# Will my CO₂ boil or condense when I vent it?

**Question.** My chamber holds CO₂ at 70 °C, with a molar volume 0.80 times the critical one. I'll vent it with almost no heat getting in. The plot has no 70 °C curve. Can I still use it to tell whether the fluid will boil or form droplets?

**Reply.** Yes, by using panel (b). As gas leaves, the fluid left behind expands and cools, but if it is well mixed and receives no heat, its entropy per mole $s_0$ stays fixed. The height in both panels is $v_e/v_c$: the molar volume at which a second phase can first appear, divided by the critical volume.

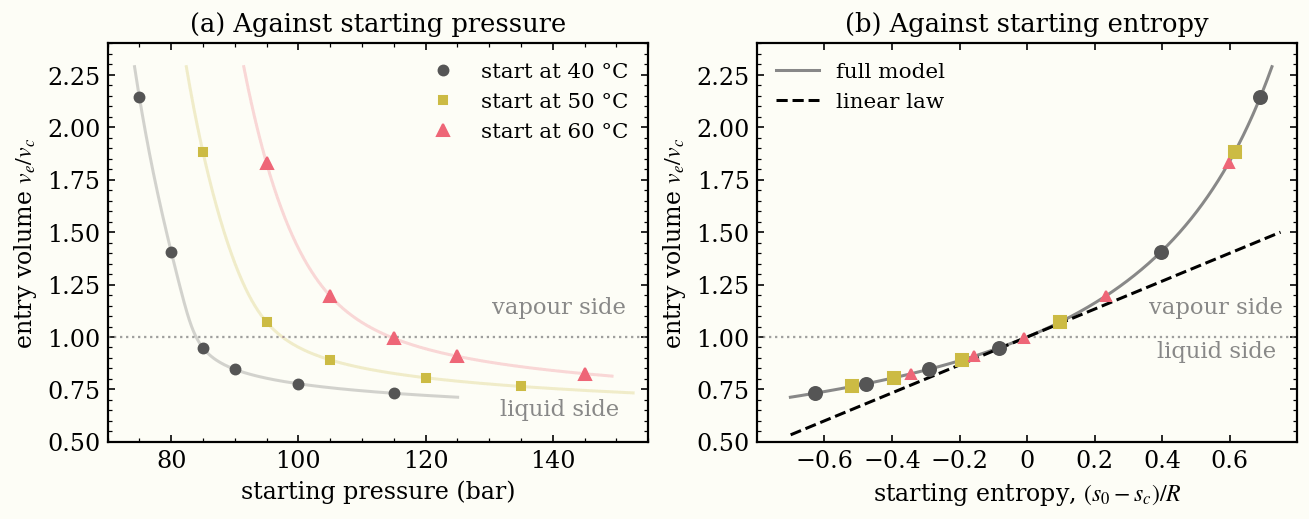

Follow the coloured symbols from (a) to (b). Three separate curves become one, because starts with equal entropy follow the same path from then on. Your missing temperature therefore doesn't matter; you only need your place on the horizontal axis.

The curves come from a van der Waals model with constant heat capacity and rough CO₂ values, so treat the numbers as estimates. In that model

$$\frac{s_0-s_c}{R}=3.5\ln\frac{T_0}{304\ \text{K}}+\ln\frac{3v_0/v_c-1}{2},$$

where $T_0$ and $v_0$ are your starting temperature and molar volume, $s_c$ is the critical entropy and $R$ the gas constant.

For 343.15 K and $v_0/v_c=0.80$:

$$0.424-0.357=+0.067.$$

This is just right of zero, where the grey and dashed lines nearly coincide. The dashed law is good enough here:

$$\frac{v_e}{v_c}\approx1+\frac23(0.067)\approx1.04.$$

That is above the dotted line, so **droplets condense**. Your fluid starts denser than critical, yet it passes the critical density before it reaches the two-phase region.

**How warm must it be for that?** The side changes where the entropy sum is zero. At your filling, this means

$$T_0=304\ \text{K}\times e^{0.357/3.5}\approx337\ \text{K},$$

or roughly 63 °C. Start cooler and it boils; start warmer and it condenses.

**Now try one yourself.** Keep the same filling, but start at 40 °C. The sum is now $0.104-0.357=-0.253$. Find that position in (b) and read the height. Use the grey curve this time, since the dashed line has visibly dropped below it.

You can check your reading in (a). In this model, that chamber starts at about 89 bar, so go to 89 bar on the dark grey curve. You should find the same height, and the same decision: the fluid boils.